Dear Ines,

Suppose you cool both axial modes of two Ca⁺ ions to their ground state and then look at one ion alone. The pair is in a pure state, but the single ion is in a mixed one, with purity 0.9634 and entropy 0.09439 (natural logarithm). The six problems below derive these two numbers from the commutation relations.

CONVENTIONS

For N modes, R = (x₁, p₁, …, x_N, p_N) collects dimensionless positions and momenta, with [R_j, R_k] = iΩ_jk. The matrix Ω is block diagonal, with N blocks J = [[0, 1], [−1, 0]]. With ΔR = R − ⟨R⟩, the covariance matrix is

σ_jk = ½⟨ΔR_j ΔR_k + ΔR_k ΔR_j⟩,

so the vacuum has σ = I/2. A real matrix S is symplectic if SΩSᵀ = Ω. A state is Gaussian if its Wigner function is Gaussian; its mean and σ then fix it completely.

PROBLEM 1. Which σ can occur?

Show that σ + iΩ/2 ≥ 0 for every state with finite second moments, and that σ is therefore positive definite.

Solution. Take any complex vector c and the operator A = Σ c_k ΔR_k. A product splits into its symmetric part and half its commutator, so ⟨ΔR_j ΔR_k⟩ = σ_jk + iΩ_jk/2. Hence

0 ≤ ⟨A†A⟩ = c†(σ + iΩ/2)c,

which is the first claim.

For real v the antisymmetry of Ω gives vᵀΩv = 0, so vᵀσv ≥ 0. Suppose vᵀσv = 0. Then v†(σ + iΩ/2)v = 0, and for a positive semidefinite matrix this implies (σ + iΩ/2)v = 0. The imaginary part reads Ωv = 0, and since Ω is invertible, v = 0. So σ > 0.

PROBLEM 2. The normal form

Show that σ = S D Sᵀ with S symplectic and D = diag(ν₁, ν₁, …, ν_N, ν_N). Show also that the eigenvalues of iΩσ are ±ν_k, and that ν_k ≥ ½.

Solution. Because σ > 0, it has a positive square root σ^(1/2). The matrix K = σ^(1/2) Ω σ^(1/2) is real, antisymmetric and invertible. By the spectral theorem for such matrices, an orthogonal O brings it to blocks:

OᵀKO = ν₁J ⊕ … ⊕ ν_N J.

Exchanging the two basis vectors of a block reverses its sign, so all ν_k can be chosen positive. Now define

S = σ^(1/2) O D^(−1/2).

Then S D Sᵀ = σ^(1/2) O Oᵀ σ^(1/2) = σ. Moreover,

SᵀΩS = D^(−1/2) (OᵀKO) D^(−1/2) = Ω.

Inverting both sides and using Ω⁻¹ = −Ω gives SΩSᵀ = Ω, so S is symplectic.

For the eigenvalues, σ^(1/2) (iΩσ) σ^(−1/2) = iK. So iΩσ is similar to iK, whose blocks iν_k J have eigenvalues ±ν_k. The ν_k, called symplectic eigenvalues, are the moduli of the eigenvalues of iΩσ, each modulus occurring twice.

For the bound, multiply σ + iΩ/2 ≥ 0 by S⁻¹ from the left and by (S⁻¹)ᵀ from the right. The result is D + iΩ/2 ≥ 0. Each mode contributes a block [[ν_k, i/2], [−i/2, ν_k]] with eigenvalues ν_k ± ½. Both must be nonnegative, hence ν_k ≥ ½.

PROBLEM 3. Purity and entropy

Find μ = Tr ρ² and S_E = −Tr(ρ ln ρ) of a Gaussian state from its ν_k.

Solution. Start with one mode and the thermal state τ(ν), which has number-state probabilities

p_n = (1 − q)qⁿ, q = (ν − ½)/(ν + ½).

Its mean number is q/(1 − q) = ν − ½, so ⟨x²⟩ = ⟨p²⟩ = ν. To see that it is Gaussian, put r² = x² + p². The number state |n⟩ has the Wigner function (−1)ⁿ e^(−r²) L_n(2r²)/π, and the generating function of the Laguerre polynomials L_n gives

W(x, p) = Σ p_n (−1)ⁿ e^(−r²) L_n(2r²)/π = e^(−r²/(2ν))/(2πν).

The purity is a geometric series:

Σ p_n² = (1 − q)²/(1 − q²) = (1 − q)/(1 + q) = 1/(2ν).

For the entropy, insert ln p_n = ln(1 − q) + n ln q and 1 − q = 1/(ν + ½):

−Σ p_n ln p_n = ln(ν + ½) − (ν − ½) ln[(ν − ½)/(ν + ½)]
= (ν + ½) ln(ν + ½) − (ν − ½) ln(ν − ½) ≡ f(ν).

At ν = ½ the last term is taken at its limit 0, so f(½) = 0.

Now take N modes with σ = S D Sᵀ. The operators SR + ⟨R⟩ obey the same commutation relations as R. By the Stone–von Neumann theorem there is a unitary U with U†RU = SR + ⟨R⟩. The state U[τ(ν₁) ⊗ … ⊗ τ(ν_N)]U† is Gaussian, with mean ⟨R⟩ and covariance S D Sᵀ = σ, so it is ρ. A unitary changes neither μ nor S_E. For a product state purities multiply and entropies add:

μ = Π 1/(2ν_k), S_E = Σ f(ν_k).

Since (det S)² = 1, det σ = Π ν_k², and the purity is also μ = 1/(2^N √det σ).

PROBLEM 4. Two modes without diagonalisation

Write σ = [[A, C], [Cᵀ, B]] in 2×2 blocks. Express ν₁ and ν₂ through determinants.

Solution. By Problem 2, (Ωσ)² has the eigenvalues −ν₁² and −ν₂², each twice. Hence Tr(Ωσ)² = −2(ν₁² + ν₂²). Multiplying out the blocks gives

Tr(Ωσ)² = Tr(JAJA) + Tr(JBJB) + 2 Tr(JCJCᵀ).

Every 2×2 matrix M satisfies MJMᵀ = (det M)J. With J² = −I, and A and B symmetric, the three terms are −2 det A, −2 det B and −4 det C. Therefore

ν₁² + ν₂² = Δ, Δ = det A + det B + 2 det C,

while ν₁²ν₂² = det σ. So ν₁² and ν₂² are the roots of y² − Δy + det σ = 0:

2ν² = Δ ± √(Δ² − 4 det σ).

PROBLEM 5. The two ions together

Two ions of mass m and charge e sit in an axial trap of angular frequency ω. Treat them as point charges, labelled by their sites, and expand the energy to second order about equilibrium. Find σ for the joint axial ground state and check that it is pure.

Solution. With spacing d, the trap force mω²d/2 on each ion balances the Coulomb force e²/(4πε₀d²):

d³ = e²/(2πε₀mω²).

The second derivative of the Coulomb energy with respect to the spacing is 2e²/(4πε₀d³) = mω². For displacements q₁ and q₂ the quadratic energy is thus

V = ½mω²(q₁² + q₂²) + ½mω²(q₁ − q₂)².

In the coordinates Q± = (q₁ ± q₂)/√2 this becomes V = ½mω²Q₊² + ½(3mω²)Q₋². The common mode has frequency ω and the stretch mode √3 ω.

Use x = q√(mω/ħ), and measure momenta in units of √(ħmω). In the ground state the common mode has both variances equal to ½. The stretch mode has position variance 1/(2√3) and momentum variance √3/2. Going back to the ions, half the sum of the mode variances gives the single-ion variances, and half the difference gives the correlations:

A = B = diag(a, b), a = ¼(1 + 1/√3), b = ¼(1 + √3),
C = diag(f, g), f = ¼(1 − 1/√3), g = ¼(1 − √3).

The determinants are det A = det B = (2 + 4/√3)/16 and det C = (2 − 4/√3)/16, so Δ = ½. Also,

det σ = (a² − f²)(b² − g²) = [1/(4√3)]·[√3/4] = 1/16.

The square root in Problem 4 vanishes and ν₁ = ν₂ = ½. Hence μ = 1 and S_E = 0: the pair is pure.

PROBLEM 6. One ion alone

Ignore ion 2. Find the symplectic eigenvalue, purity and entropy of ion 1. Then evaluate the lengths and an effective temperature for m = 40 amu and ω/2π = 1 MHz.

Solution. Ignoring ion 2 means integrating the joint Wigner function over x₂ and p₂. The result is again Gaussian, and its covariance matrix is the block A. For one mode ν² = det A, so

ν = √(ab) = ¼(3^(1/4) + 3^(−1/4)) = 0.51898.

Problem 3 now gives

μ = 1/(2ν) = 0.9634,
S_E = f(ν) = 0.09439.

A pure product state would leave each ion pure. Here μ < 1, so the two ions are entangled. By symmetry ion 2 has the same purity and entropy.

Neither m, ω nor e appears in ν. Within the quadratic expansion, tightening your trap therefore leaves the entropy unchanged. If the Coulomb coupling is removed, both modes have frequency ω, every √3 in a and b becomes 1, and ν returns to ½.

The entropy of one ion climbs from zero as the stretch mode becomes stiffer than the common mode, and it passes 0.09439 at the ratio √3 that belongs to your two ions. The curve is S_E = f(ν) against the ratio of the two mode frequencies, which replaces √3 in a and b, with both modes kept in their ground state.

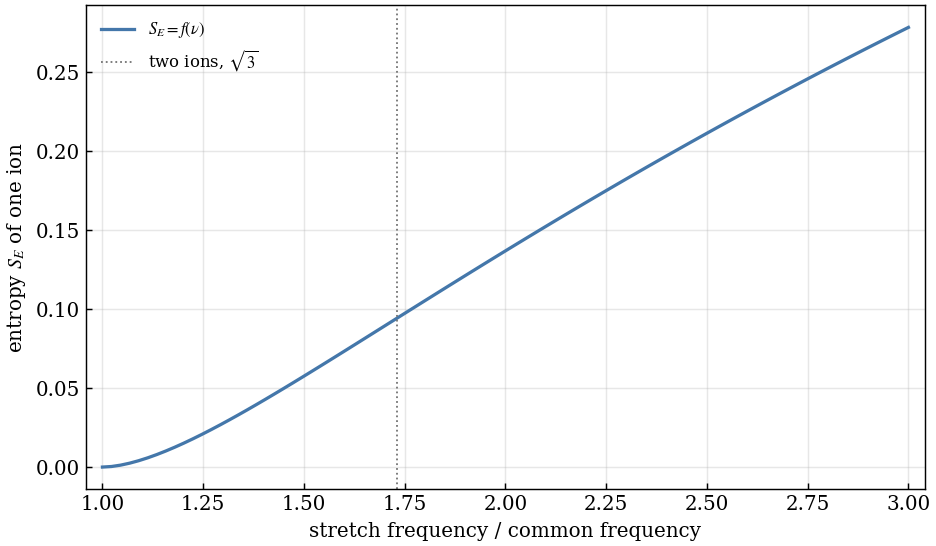

The normal form also tells you which thermal state the ion occupies. Since a = ν/3^(1/4) and b = ν·3^(1/4), its variances are those of a thermal oscillator with frequency

ω′ = 3^(1/4) ω.

This differs from √2 ω, the frequency which V assigns to ion 1 when ion 2 is held fixed. The mean number of quanta at ω′ is ν − ½ = 0.0190. Setting q = exp(−ħω′/k_BT) defines the effective temperature

T = ħω′/(k_B ln[(ν + ½)/(ν − ½)]).

For your trap the formulas give:

Spacing d: 5.60 μm
Rms displacement of one ion, √(aħ/(mω)): 9.98 nm
Rms change of the spacing, √(ħ/(√3 mω)): 12.1 nm
Effective temperature T: 1.59 × 10⁻⁵ K

The Coulomb energy was expanded in powers of the change of spacing divided by d. The rms value of that ratio is 0.00216.

This T belongs to one ion alone: the pair is in its ground state, and the entropy 0.09439 comes entirely from discarding the correlations in C.

Yours,
Jonas